# Emission front and logarithmic threshold loss in a nitride: limits and scaling

## Premises and the result

At time $t=0$ a planar charge-trap cell holds electrons in its nitride. The occupied traps have density $g$ per unit volume and energy, uniform in depth and uniform in energy between a shallow edge $E_s$ and a deep edge $E_d$, both measured downward from the conduction band edge. I assume that

- a trap of depth $E$ emits at the rate $\nu e^{-E/kT}$, with $\nu$ constant and $E$ independent of the field;
- an emitted electron leaves the gate stack without retrapping;
- no other loss path acts, and the oxides hold no charge.

The nitride has thickness $t_N$ and permittivity $\epsilon_N$, the blocking oxide $t_B$ and $\epsilon_{ox}$; these are absolute permittivities. The gate lies on the blocking oxide. I count the threshold loss $L$ as positive when the threshold voltage falls.

With the front well inside the trap band, I shall find a loss per decade of time of

$$S=\ln(10)\,q\,g\,kT\,t_N\left[\frac{t_B}{\epsilon_{ox}}+\frac{t_N}{2\epsilon_N}\right].$$

## Dimensional analysis

The field does no work on the emission barrier in this model, so energy and charge times voltage are never converted into each other. I can therefore treat length, time, charge, voltage and energy as five independent dimensions. Charge enters through the product $qg$. The eleven quantities $L$, $qg$, $kT$, $\nu$, $t$, $E_s$, $E_d$, $t_N$, $t_B$, $\epsilon_N$, $\epsilon_{ox}$ then give six groups:

$$\frac{L\,\epsilon_N}{q g\,kT\,t_N^2}=\Phi\!\left(\nu t,\frac{E_s}{kT},\frac{E_d}{kT},\frac{t_B}{t_N},\frac{\epsilon_{ox}}{\epsilon_N}\right).$$

Electrostatics and emission kinetics split $\Phi$ into a product, as the next two steps show.

**Electrostatics.** Let $x$ run from the tunnel oxide interface through the nitride towards the gate. At threshold the silicon charge is fixed, so a trapped density $n$ leaves the displacement in the tunnel oxide unchanged. In the nitride it adds $-qnx$, and in the blocking oxide $-qnt_N$. The gate voltage must rise by

$$\int_0^{t_N}\frac{qnx}{\epsilon_N}dx+\frac{qnt_Nt_B}{\epsilon_{ox}}=An,\qquad A=q\,t_N\left[\frac{t_B}{\epsilon_{ox}}+\frac{t_N}{2\epsilon_N}\right].$$

The tunnel oxide thickness drops out. Emission at a rate independent of depth keeps the density uniform, so the same $A$ holds at all times.

**Kinetics.** A trap is still occupied with probability $f=\exp(-\nu t\,e^{-E/kT})$. I define

$$z_s=\nu t\,e^{-E_s/kT},\qquad z_d=\nu t\,e^{-E_d/kT},\qquad \Lambda=A\,g\,kT.$$

With $z=\nu t\,e^{-E/kT}$ and $dE=-kT\,dz/z$, the energy integral of $1-f$ gives

$$L=\Lambda\left[\mathrm{Ein}(z_s)-\mathrm{Ein}(z_d)\right],\qquad \mathrm{Ein}(z)=\int_0^z\frac{1-e^{-s}}{s}ds=\ln z+\gamma+\mathrm{E}_1(z).$$

Here $\gamma$ is Euler's constant and $\mathrm{E}_1(z)=\int_z^\infty e^{-s}ds/s$. The full window is $W=Ag(E_d-E_s)=\Lambda w$, with $w=(E_d-E_s)/kT$.

## What the front is

At $E_f=kT\ln(\nu t)$ the occupancy is $1/e$. In the variable $(E-E_f)/kT$ the profile $f$ has no further dependence on time, so the front moves rigidly, by $kT\ln 10$ per decade. Between occupancies 1/10 and 9/10 it spans $kT\ln[\ln 10/\ln(10/9)]$.

To count emitted electrons with a sharp step, I must put the step at $kT[\ln(\nu t)+\gamma]$. The smooth front empties some traps deeper than $E_f$ and leaves some shallower ones full, and the balance is $\gamma kT$. This shift is constant in time and cancels from the loss per decade.

## Time and attempt frequency

These two enter through $\nu t$ alone. There are three regimes.

**Early, $z_s\ll1$.** Expanding the integrand of Ein gives $\mathrm{Ein}(z)=z-z^2/4+\dots$, hence

$$L\simeq\Lambda\left[(z_s-z_d)-\tfrac14(z_s^2-z_d^2)\right].$$

The loss starts linear in time.

**Middle, $z_s\gg1$ and $z_d\ll1$.** Now

$$L\simeq\Lambda\left[\ln z_s+\gamma+\frac{e^{-z_s}}{z_s}-z_d\right].$$

The first two terms form the logarithmic line. The third is the remnant of the shallow edge, and the fourth is the first sign of the deep edge.

**Late, $z_d\gg1$.** The remaining shift is $W-L=\Lambda[\mathrm{E}_1(z_d)-\mathrm{E}_1(z_s)]$. If also $z_s-z_d\gg1$, integration by parts gives

$$W-L\simeq\Lambda\frac{e^{-z_d}}{z_d}\left(1-\frac1{z_d}\right).$$

**Crossovers.** The early line $\Lambda z_s$ (with $z_d$ dropped) and the logarithmic line never meet, because $z-\ln z\ge1>\gamma$. I therefore mark the onset where the logarithmic line reaches zero, $z_s=e^{-\gamma}$, and saturation where it reaches $W$, $z_d=e^{-\gamma}$. The two marks are $w/\ln10$ decades apart.

The local slope needs no approximation. Since $z\,\mathrm{Ein}'(z)=1-e^{-z}$,

$$\frac{dL}{d\log_{10}t}=S\left(e^{-z_d}-e^{-z_s}\right),\qquad S=\ln(10)\,\Lambda.$$

So $S$ is an upper bound on the slope, and the relative shortfall is at most $z_d+e^{-z_s}$.

## Width of the trap band

The bracket $e^{-z_d}-e^{-z_s}$ peaks in time where $z_se^{-z_s}=z_de^{-z_d}$. With $z_s=z_de^{w}$ this gives $z_d=w/(e^w-1)$, and the peak slope is

$$\frac{S_{\max}}{S}=e^{-w/(e^w-1)}\left(1-e^{-w}\right)\simeq
\begin{cases}\dfrac{w}{e}\left(1-\dfrac{w^2}{24}\right), & w\ll1,\\ 1-(w+1)e^{-w}, & w\gg1.\end{cases}$$

The leading terms meet at $w=e$, that is, at a band width of $e\,kT$. Well below it the traps act as a single level and there is no logarithmic stretch. Well above it the slope reaches a plateau at $S$.

## Temperature

I hold $t$ fixed. In the middle regime

$$L\simeq Ag\left\{kT[\ln(\nu t)+\gamma]-E_s\right\}.$$

The slope per decade is proportional to $T$, but the loss itself is linear in $T$ with a negative offset. Its logarithmic sensitivity therefore exceeds one:

$$\frac{d\ln L}{d\ln T}=\frac{kT[\ln(\nu t)+\gamma]}{kT[\ln(\nu t)+\gamma]-E_s}.$$

At low temperature $z_s\ll1$. For $z_d\ll z_s$ the loss is $\Lambda z_s(1-z_s/4)$, which is thermally activated with energy $E_s$ apart from the factor $T$ in $\Lambda$. At high temperature $z_d\gg1$ and the late formula applies while $z_s-z_d\gg1$. If $T$ is raised until $z_s-z_d\ll1$, the factor $e^{-z}$ is nearly constant across the band and $W-L\simeq We^{-z_d}$. The crossovers lie at $T=E_s/\{k[\ln(\nu t)+\gamma]\}$ and $T=E_d/\{k[\ln(\nu t)+\gamma]\}$.

## Thicknesses, permittivities and trap density

The geometry has one crossover, where the two terms of $A$ are equal: $t_N=t_N^*=2\epsilon_Nt_B/\epsilon_{ox}$. On its two sides

$$A=\frac{q\,t_Nt_B}{\epsilon_{ox}}\left(1+\frac{t_N}{t_N^*}\right)=\frac{q\,t_N^2}{2\epsilon_N}\left(1+\frac{t_N^*}{t_N}\right).$$

- **Thin nitride:** $S\propto t_N$, with relative correction $t_N/t_N^*$.
- **Thick nitride:** $S\propto t_N^2$, with relative correction $t_N^*/t_N$.
- **Blocking oxide:** a large $t_B$ or small $\epsilon_{ox}$ gives the first form, and the opposite limit gives the second.
- **Nitride permittivity:** a large $\epsilon_N$ gives the first form and a small one the second.

The local exponent is $d\ln S/d\ln t_N=1+t_N/(t_N+t_N^*)$.

The density $g$ enters linearly, at small and large values alike, because the barrier does not depend on the field. It has no crossover. Both $g$ and $A$ also cancel from the lost fraction, which in the middle regime is

$$\frac LW\simeq\frac{kT[\ln(\nu t)+\gamma]-E_s}{E_d-E_s}.$$

Changing the thicknesses or the density thus changes the volts lost and the window by the same factor.

## Numbers for storage at 25 °C for 10 years

I take a year of 365.25 days. The cell is a model with these assumed parameters:

- $\nu$ = 10¹² s⁻¹ and $g$ = 5 × 10¹⁸ cm⁻³ eV⁻¹;
- $E_s$ = 0.8 eV and $E_d$ = 2.0 eV;
- $t_N$ = 6 nm and $t_B$ = 8 nm;
- relative permittivities 7.5 for the nitride and 3.9 for the blocking oxide.

The results below belong to this model.

With $kT$ = 25.7 meV the front advances by 59.2 meV per decade and stands at $E_f$ = 1.21 eV after the full storage time. Its width between occupancies 1/10 and 9/10 is 79.2 meV, and the counting shift $\gamma kT$ is 14.8 meV.

The scale $\Lambda$ is 34.2 mV, so the threshold falls by $S$ = 78.7 mV per decade. The window is 1.60 V, of which 0.569 V is lost, a fraction of 0.356.

| Time | $E_f$ (eV) | $L$, full formula (mV) | Logarithmic line (mV) |
|---|---|---|---|
| 1 s | 0.710 | 1.02 | −100 |
| 1 min | 0.815 | 42.0 | 39.8 |
| 1 h | 0.920 | 180 | 180 |
| 1 day | 1.00 | 288 | 288 |
| 10 years | 1.21 | 569 | 569 |

At 1 s the front has not reached the shallow edge. The logarithmic line is negative there, while the early formula gives 1.02 mV. At the end of storage the shortfall of the slope from $S$ is at most a fraction 4.92 × 10⁻¹⁴.

If the first reading is taken after 1 h, the later loss is $\Lambda\ln(t_2/t_1)$ = 389 mV. That difference contains neither $\nu$ nor $E_s$. The loss counted from $t=0$ does contain them: a tenfold larger $\nu$ adds one $S$.

Time $t$ is varied in the plot of the threshold loss, with the temperature held at 25 °C and the cell parameters at their assumed values. At early times the full formula stays near zero while the logarithmic line is negative, and in the middle regime the two coincide. At late times the full formula levels off at the window $W$ = 1.60 V, whereas the logarithmic line keeps rising.

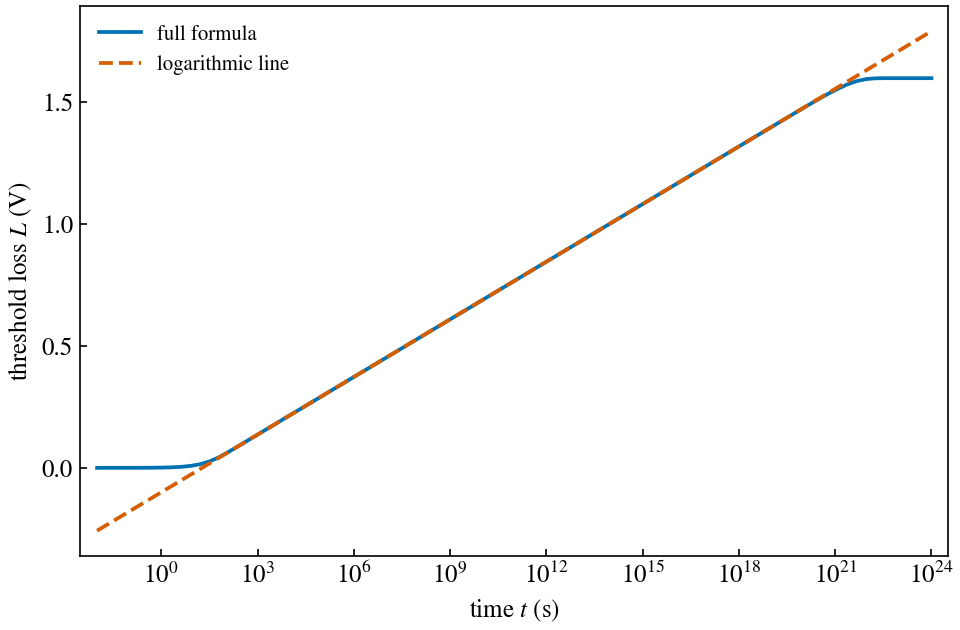

The crossovers, each with the other parameters held at their values above, are:

| Parameter | Onset, $z_s=e^{-\gamma}$ | Saturation, $z_d=e^{-\gamma}$ |
|---|---|---|
| $t$ (s) | 18.7 | 3.60 × 10²¹ |
| $\nu$ (s⁻¹) | 5.93 × 10⁴ | 1.14 × 10²⁵ |
| $T$ (K) | 194 | 486 |

The storage condition lies between onset and saturation in all three rows. For the trap edges themselves, both marks fall at the same energy, 1.23 eV: the onset when $E_s$ equals it, saturation when $E_d$ does. The leading terms of the peak slope meet at a band width of $e\,kT$ = 69.8 meV, below the assumed width of 1.20 eV.

Around the storage temperature the loss rises by 5.48 mV per kelvin, a logarithmic sensitivity of 2.87.

For the geometry, $t_N^*$ = 30.8 nm, so the nitride is on the thin side, with a relative correction $t_N/t_N^*$ of 0.195 and a local exponent of 1.16. Expressed through the other parameters, the same crossover lies at $t_B$ = 1.56 nm, at a relative nitride permittivity of 1.46, or at a relative oxide permittivity of 20.